\subsection*{How much SiF$_4$ can collect at the floor of a silicon hole?}

\textbf{Problem.} A cylindrical hole in silicon has diameter $d=100$~nm and depth $L=2000$~nm. Gas and walls are at $T=300$~K. At the mouth, $z=0$, the partial pressure of F atoms is $p=1$~Pa and that of SiF$_4$ is zero. The floor, $z=L$, consumes F by
\begin{equation}
\mathrm{Si}+4\,\mathrm{F}\rightarrow\mathrm{SiF_4},
\end{equation}
with an assumed probability $s=0.1$ per F impact. The masses are $m_\mathrm{F}=18.998$~amu and $m_\mathrm{Si}=28.085$~amu.

The model takes steady Knudsen flow with diffuse wall scattering, inert side walls, a stationary floor, and SiF$_4$ that neither sticks nor reacts. Find (a) the SiF$_4$ concentration at the floor and (b) a ceiling on it that holds for every $s$ and $L$.

\textbf{Solution.}

\emph{Step 1: link the two gases.} Four F atoms go in for each SiF$_4$ molecule that comes out. \textbf{Predict:} does this alone limit the product to a quarter of the F concentration $c_0$ at the mouth?

Write the flux balance before you answer. With $n=1/4$ product molecules per F atom, every cross-section obeys
\begin{equation}
D_\mathrm{P}\frac{dc_\mathrm{P}}{dz}=-n\,D_\mathrm{F}\frac{dc_\mathrm{F}}{dz},
\end{equation}
where P denotes SiF$_4$. Integrate from the mouth, where $c_\mathrm{F}=c_0$ and $c_\mathrm{P}=0$:
\begin{equation}
c_\mathrm{P}=n\,\frac{D_\mathrm{F}}{D_\mathrm{P}}\,(c_0-c_\mathrm{F}).
\end{equation}

\emph{Step 2: find the diffusivities.} Knudsen's formula for a long cylinder is
\begin{equation}
D_i=\frac{d\,\bar v_i}{3},\qquad \bar v_i=\sqrt{\frac{8k_\mathrm{B}T}{\pi m_i}}.
\end{equation}
\textbf{Predict:} which quantities survive in $D_\mathrm{F}/D_\mathrm{P}$? Diameter and temperature cancel, and the masses remain:
\begin{equation}
c_\mathrm{P}=n\sqrt{\frac{m_\mathrm{P}}{m_\mathrm{F}}}\,(c_0-c_\mathrm{F}).
\end{equation}
Here $m_\mathrm{P}=m_\mathrm{Si}+4m_\mathrm{F}=104.08$~amu, so the prefactor is $0.585$. The diffusivities are $D_\mathrm{F}=0.193$~cm$^2$/s and $D_\mathrm{P}=0.0823$~cm$^2$/s.

\emph{Step 3: find F at the floor.} The F profile is linear, because the side walls consume nothing. Take the impact rate per area as $c_\mathrm{F}\bar v_\mathrm{F}/4$. \textbf{Predict:} what must the arriving flux equal? It equals the consumption:
\begin{equation}
\frac{d\,\bar v_\mathrm{F}}{3}\,\frac{c_0-c_\mathrm{F}(L)}{L}=\frac{s\,\bar v_\mathrm{F}}{4}\,c_\mathrm{F}(L)
\;\Rightarrow\;
c_\mathrm{F}(L)=\frac{c_0}{1+3sL/(4d)}.
\end{equation}
The ideal-gas law gives
\begin{equation}
c_0=\frac{p}{k_\mathrm{B}T}=241\ \mu\mathrm{m}^{-3}.
\end{equation}
With $3sL/(4d)=1.50$, the floor value is $c_\mathrm{F}(L)=96.6\ \mu\mathrm{m}^{-3}$.

\emph{Step 4: answer (a).}
\begin{equation}
c_\mathrm{P}(L)=0.585\times(c_0-c_\mathrm{F}(L))=84.8\ \mu\mathrm{m}^{-3}.
\end{equation}
This is $0.351\,c_0$, more than a quarter of $c_0$. The answer to the first prediction is therefore no: the heavier product diffuses more slowly and needs a steeper gradient to carry its flux.

\emph{Step 5: answer (b).} \textbf{Predict:} what happens to $c_\mathrm{P}$ if the floor gets hungrier or the hole deeper? $c_\mathrm{F}(L)$ falls and $c_\mathrm{P}(L)$ rises, but $c_\mathrm{F}$ cannot become negative. Hence
\begin{equation}
c_\mathrm{P}\le n\sqrt{\frac{m_\mathrm{P}}{m_\mathrm{F}}}\,c_0=141\ \mu\mathrm{m}^{-3}.
\end{equation}
Neither $s$, $L$ nor $d$ enters the ratio of this ceiling to $c_0$. At fixed $s>0$ and $d$, the floor concentration approaches the ceiling as $L\to\infty$.

How deep must the hole be before SiF$_4$ at the floor comes close to its ceiling? The plot shows $c_\mathrm{P}(L)/c_0$ against depth for three reaction probabilities, $s=1$, 0.1 and 0.01, with the diameter held at $d=100$~nm. The less reactive the floor, the deeper the hole must be, but all three curves pass one quarter and rise towards the same ceiling of 0.585.

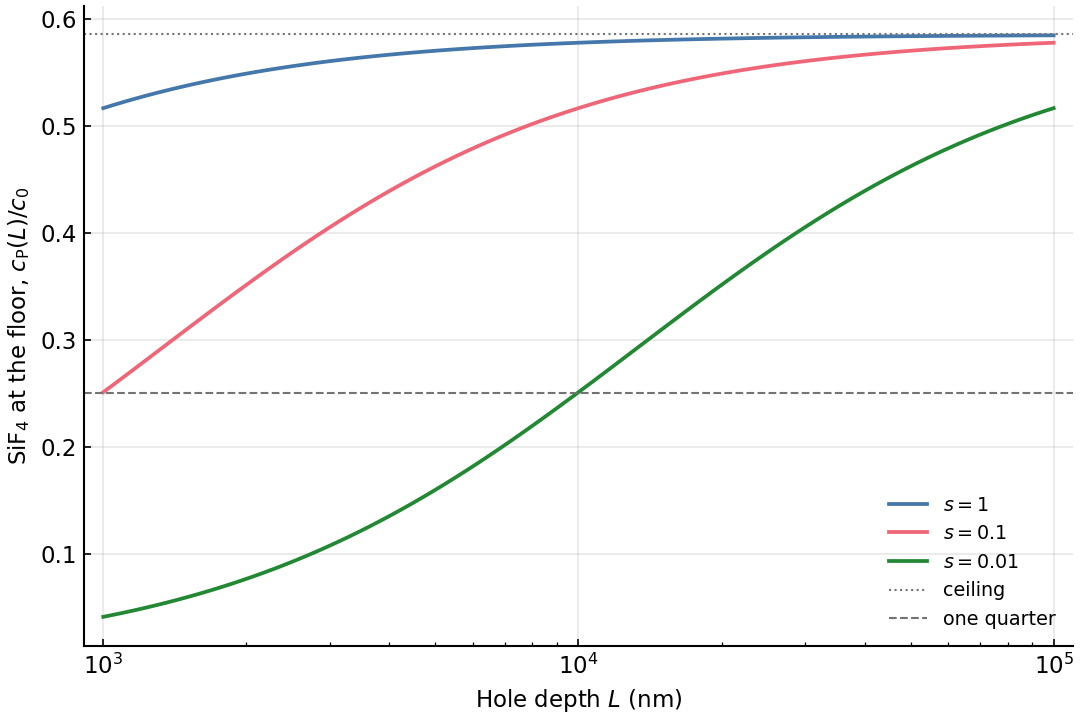

